\noindent\textbf{Student.} Narrowing a line adds scattering in any metal. How can a metal M whose bulk resistivity is higher than that of copper end up with the lower resistivity?

\medskip\noindent\textbf{Lecturer.} The added term can have different sizes in the two metals. We shall derive it from a model of conduction and then find the width at which it cancels the difference in bulk resistivity. Take a long straight line along $x$ with a rectangular cross-section of width $w$ and height $aw$. The aspect ratio $a$ stays fixed as $w$ varies, and $w$ is the width of the conducting metal itself. We use SI units and five premises.

\begin{enumerate}
\item The electrons, of charge $-e$, effective mass $m$ and density $n$, form a fully degenerate gas in an isotropic parabolic band with Fermi speed $v_F$. They move semiclassically, and neither $n$ nor $m$ depends on $w$.
\item In a weak uniform field $E$ along $x$, the steady state is modelled by a Fermi sphere shifted rigidly by a drift velocity $u$ along $x$. The shift is the same throughout the cross-section, including for the electrons that arrive at a wall, and the momentum balance of the whole cross-section fixes it.
\item Collisions in the bulk remove drift momentum at the rate $v_F/\lambda$, where the bulk mean free path $\lambda$ is independent of $w$.
\item At each of the four walls a fraction $p<1$ of the arriving electrons is reflected specularly and keeps its momentum along $x$. The rest leave with zero mean momentum along $x$. Wall losses and bulk losses add.
\item The two metals are compared at the same temperature and with the same $w$, $a$ and $p$.
\end{enumerate}

\medskip\noindent\textbf{Student.} The walls act at the boundary, whereas resistivity describes a volume. I do not see how one turns into the other.

\medskip\noindent\textbf{Lecturer.} The link is the momentum balance of premise 2, and for that we need the number of electrons that strike unit area of wall in unit time. Measure the velocity from the centre of the shifted sphere, with magnitude $v$ and angle $\theta$ to the outward normal of the wall. The shift is parallel to the wall, so the normal component is $v\cos\theta$ whatever $u$ is. The electrons fill a sphere of volume $4\pi v_F^3/3$ in velocity space uniformly, and those with $\theta<\pi/2$ move towards the wall. Their flux is
\begin{equation}
\Gamma=\frac{3n}{4\pi v_F^3}\int_0^{v_F}v^3\,dv\int_0^{\pi/2}2\pi\cos\theta\,\sin\theta\,d\theta=\frac{3}{16}\,nv_F .
\label{eq:flux}
\end{equation}
At a fixed normal component, the velocities along $x$ are distributed symmetrically about $u$. Each arriving electron therefore brings the mean momentum $mu$, and by premise 4 unit area of wall absorbs momentum at the rate $(1-p)\,mu\,\Gamma$.

Unit length of line contains $naw^2$ electrons and has the wall area $2(1+a)w$. In the steady state the force of the field balances the two losses:
\begin{equation}
-eE\,naw^2=\frac{mu\,v_F}{\lambda}\,naw^2+(1-p)\,mu\,\Gamma\cdot 2(1+a)w .
\label{eq:balance}
\end{equation}
Insert Eq.~\eqref{eq:flux} and divide by $naw^2$:
\begin{equation}
-eE=mu\,v_F\left(\frac{1}{\lambda}+\frac{c}{w}\right),
\qquad
c=\frac{3}{8}\,(1-p)\left(1+\frac{1}{a}\right).
\label{eq:c}
\end{equation}
The factor $1/w$ comes from the ratio of wall area to volume. The scattering constant $c$ is positive because $p<1$, and by premise 5 it is the same for both metals.

The current density is $j=-neu$, so the resistivity $\rho=E/j$ is $mv_F/(ne^2)$ times the bracket in Eq.~\eqref{eq:c}. Its limit for large $w$ is the bulk resistivity $\rho_0$, and we obtain
\begin{equation}
\rho(w)=\rho_0+c\,\frac{\rho_0\lambda}{w},
\qquad
\rho_0=\frac{mv_F}{ne^2\lambda}.
\label{eq:law}
\end{equation}

\medskip\noindent\textbf{Student.} Then the size term is proportional to $\lambda$. I should pick the metal with the shortest mean free path, or shorten the path of copper with impurities.

\medskip\noindent\textbf{Lecturer.} The size term contains the product $P=\rho_0\lambda$, and $\lambda$ cancels from it. With the Fermi wave number $k_F$ we have $mv_F=\hbar k_F$, and counting two spin states per wave vector gives $n=2\,(4\pi k_F^3/3)/(2\pi)^3=k_F^3/(3\pi^2)$. Hence
\begin{equation}
P=\rho_0\lambda=\frac{mv_F}{ne^2}=\frac{3\pi^2\hbar}{e^2k_F^2}.
\label{eq:product}
\end{equation}
The size of the Fermi sphere fixes $P$. Impurities that shorten $\lambda$ without changing $n$ raise $\rho_0$ and leave $cP/w$ as it was, so they raise the resistivity at every width. In this model, a smaller size term at given $c$ and $w$ requires a larger Fermi sphere.

\medskip\noindent\textbf{Student.} So each metal has two independent parameters, $\rho_0$ and $P$. Why should the two curves cross at all?

\medskip\noindent\textbf{Lecturer.} They need not. Plotted against $1/w$, Eq.~\eqref{eq:law} is a straight line with intercept $\rho_0$ and slope $cP$. Define the bulk penalty $D$ of the alternative metal and its advantage $Q$ in the product, noting the opposite order of the terms:
\begin{equation}
D=\rho_{0,\mathrm M}-\rho_{0,\mathrm{Cu}},
\qquad
Q=P_{\mathrm{Cu}}-P_{\mathrm M}.
\end{equation}
Write Eq.~\eqref{eq:law} for each metal and subtract. The common $c$ factors out:
\begin{equation}
\rho_{\mathrm M}(w)-\rho_{\mathrm{Cu}}(w)=D-\frac{cQ}{w}.
\label{eq:difference}
\end{equation}
Setting this to zero gives $Dw=cQ$. For $D\neq0$ that linear equation has the single solution
\begin{equation}
\boxed{\;w^*=\frac{cQ}{D}=c\,\frac{(\rho_0\lambda)_{\mathrm{Cu}}-(\rho_0\lambda)_{\mathrm M}}{\rho_{0,\mathrm M}-\rho_{0,\mathrm{Cu}}}\;}
\label{eq:cross}
\end{equation}
This is the crossover width. The resistance per unit length is $\rho/(aw^2)$, with the same geometrical factor for both lines, so the resistances cross at the same width.

\medskip\noindent\textbf{Student.} You divided by $D$, and nothing in that formula stops the width from being negative.

\medskip\noindent\textbf{Lecturer.} Take the cases in turn. If $D=0$, the difference in Eq.~\eqref{eq:difference} is $-cQ/w$. It keeps one sign at all widths, unless $Q=0$ as well and the curves coincide. If $D\neq0$, then, since $c>0$, the width $w^*$ is positive if and only if $Q$ has the same sign as $D$. In words, the metal with the higher bulk resistivity must have the smaller product $\rho_0\lambda$.

Your question concerned $D>0$. If then $Q\leq0$, the difference is at least $D$ at every width, and copper has the lower resistivity throughout. If $Q>0$, substitute $cQ=Dw^*$ in Eq.~\eqref{eq:difference}:
\begin{equation}
\rho_{\mathrm M}(w)-\rho_{\mathrm{Cu}}(w)=D\left(1-\frac{w^*}{w}\right).
\label{eq:sign}
\end{equation}
Copper has the lower resistivity for $w>w^*$, and M has it for $w<w^*$. The condition $Q>0$ can also be written
\begin{equation}
\frac{\lambda_{\mathrm M}}{\lambda_{\mathrm{Cu}}}<\frac{\rho_{0,\mathrm{Cu}}}{\rho_{0,\mathrm M}}.
\label{eq:condition}
\end{equation}
A shorter mean free path is thus not sufficient. It must be shorter by a factor greater than the factor by which the bulk resistivity is higher.

\medskip\noindent\textbf{Student.} Equation~\eqref{eq:sign} falls without limit as $w$ shrinks. That seems to promise any improvement I like.

\medskip\noindent\textbf{Lecturer.} Both resistivities diverge as well, so examine their ratio. For $D>0$ and $Q>0$ put
\begin{equation}
r=\frac{\rho_{0,\mathrm M}}{\rho_{0,\mathrm{Cu}}}>1,
\qquad
s=\frac{P_{\mathrm M}}{P_{\mathrm{Cu}}}<1,
\qquad
\xi=\frac{c\lambda_{\mathrm{Cu}}}{w}.
\end{equation}
Equation~\eqref{eq:law} becomes $\rho_{\mathrm{Cu}}=\rho_{0,\mathrm{Cu}}(1+\xi)$ and $\rho_{\mathrm M}=\rho_{0,\mathrm{Cu}}(r+s\xi)$, so that
\begin{equation}
\frac{\rho_{\mathrm M}}{\rho_{\mathrm{Cu}}}=\frac{r+s\xi}{1+\xi}=s+\frac{r-s}{1+\xi}.
\label{eq:ratio}
\end{equation}
Since $r>s$, the ratio falls steadily from $r$ towards $s$ as the line narrows, and it stays above $s$. It equals one at $\xi=(r-1)/(1-s)$. Inserting this value in the definition of $\xi$ and in $\rho_{\mathrm{Cu}}$ gives the crossover width and the common resistivity $\rho^*$ there:
\begin{equation}
\frac{w^*}{\lambda_{\mathrm{Cu}}}=c\,\frac{1-s}{r-1},
\qquad
\rho^*=\rho_{0,\mathrm{Cu}}\,\frac{r-s}{1-s}.
\label{eq:scaled}
\end{equation}
Changing the common constant $c$ moves the crossover width in proportion and leaves $\rho^*$ unchanged.

\medskip\noindent\textbf{Student.} For $r\geq1+c$ that puts the crossover below the mean free path of copper. Have you not used a wide-line expansion outside its range?

\medskip\noindent\textbf{Lecturer.} No step expanded in $\lambda/w$. The form of Eq.~\eqref{eq:law} follows from the rigid, uniform shift of premise 2, which we impose at each width considered. The algebra from Eq.~\eqref{eq:difference} onward uses that form and a common $c$. The crossover formula is therefore valid for a pair of metals that both obey Eq.~\eqref{eq:law}, with the same constant $c$, over a range of widths that contains $w^*$.

\medskip\noindent\textbf{Student.} The common $c$ is still a strong premise. Suppose the walls of one metal reflect more specularly than those of the other.

\medskip\noindent\textbf{Lecturer.} Then give each metal its own $p$ in Eq.~\eqref{eq:c}. The subtraction gives $D-(c_{\mathrm{Cu}}P_{\mathrm{Cu}}-c_{\mathrm M}P_{\mathrm M})/w$, which vanishes at
\begin{equation}
w^*=\frac{c_{\mathrm{Cu}}P_{\mathrm{Cu}}-c_{\mathrm M}P_{\mathrm M}}{D}.
\label{eq:general}
\end{equation}
For $D>0$ this is positive when $c_{\mathrm{Cu}}/c_{\mathrm M}>s$. At equal aspect ratios the condition reads $1-p_{\mathrm{Cu}}>s\,(1-p_{\mathrm M})$, and for equal specular fractions it reduces to $s<1$ again.

\medskip\noindent\textbf{Student.} Now put in numbers for ruthenium against copper.

\medskip\noindent\textbf{Lecturer.} We let two model metals take those parts, with Cu labelling the stand-in for copper and M the stand-in for ruthenium. Their parameters are assumed round values, so the results belong to the model pair and are not data on the two elements. We quote resistivities in $\Omega\,$nm, where $10~\Omega\,\mathrm{nm}=1~\mu\Omega\,\mathrm{cm}$.

Assume $\rho_{0,\mathrm{Cu}}=20~\Omega\,\mathrm{nm}$ with $\lambda_{\mathrm{Cu}}=40$~nm, and $\rho_{0,\mathrm M}=70~\Omega\,\mathrm{nm}$ with $\lambda_{\mathrm M}=7$~nm. Assume also a square cross-section, $a=1$, and diffuse walls, $p=0$, for which Eq.~\eqref{eq:c} gives $c=0.75$. The products are
\begin{equation}
P_{\mathrm{Cu}}=800~\Omega\,\mathrm{nm}^2,
\qquad
P_{\mathrm M}=490~\Omega\,\mathrm{nm}^2 .
\end{equation}
Thus $r=3.5$ and $s=0.6125$: the metal with the higher bulk resistivity has the smaller product, and a crossover exists. With $Q=310~\Omega\,\mathrm{nm}^2$ and $D=50~\Omega\,\mathrm{nm}$, Eqs.~\eqref{eq:cross} and \eqref{eq:scaled} give
\begin{equation}
w^*=4.65~\mathrm{nm},
\qquad
\rho^*=149~\Omega\,\mathrm{nm}.
\end{equation}
At $w=20$~nm, above the crossover, Eq.~\eqref{eq:law} gives $50.0~\Omega\,\mathrm{nm}$ for the copper stand-in and $88.4~\Omega\,\mathrm{nm}$ for the ruthenium stand-in. At $w=3$~nm, below the crossover, the values are $220.0~\Omega\,\mathrm{nm}$ and $192.5~\Omega\,\mathrm{nm}$, and the ruthenium stand-in has the lower resistivity.

Compared with the copper stand-in, the ruthenium stand-in starts from a higher resistivity in wide lines but gains less as the line narrows, as the plot of Eq.~\eqref{eq:law} on logarithmic axes shows for $a=1$ and $p=0$. At large $w$ each curve levels off towards its bulk value $\rho_0$, whereas at small $w$ the term $cP/w$ dominates and the metal with the smaller product $P$ lies lower. The curves cross once, at $w^*=4.65$~nm and $\rho^*=149~\Omega\,\mathrm{nm}$, and below that width the ratio $\rho_{\mathrm M}/\rho_{\mathrm{Cu}}$ keeps falling but stays above $s=0.6125$.

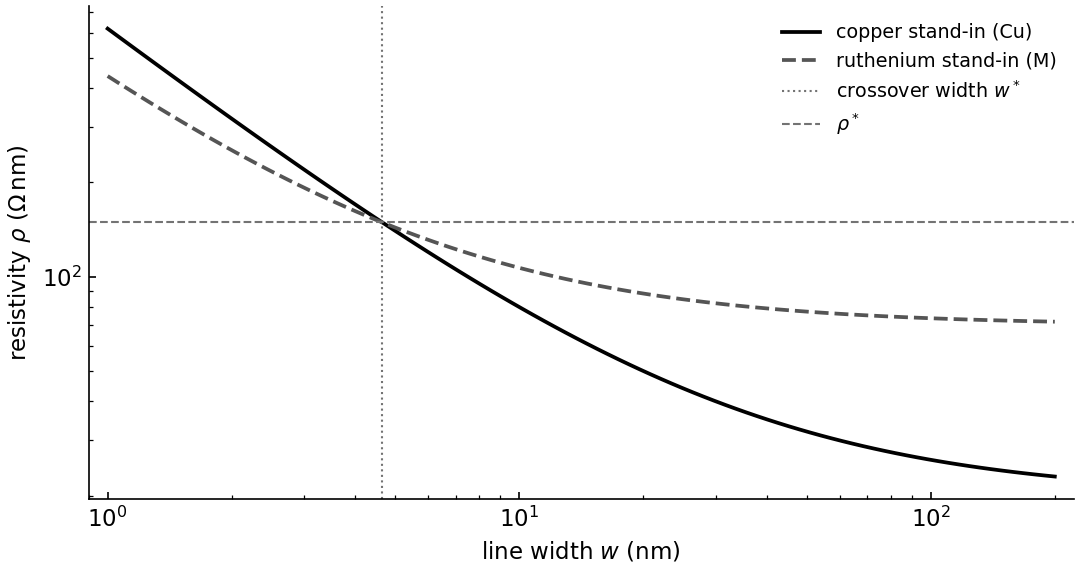

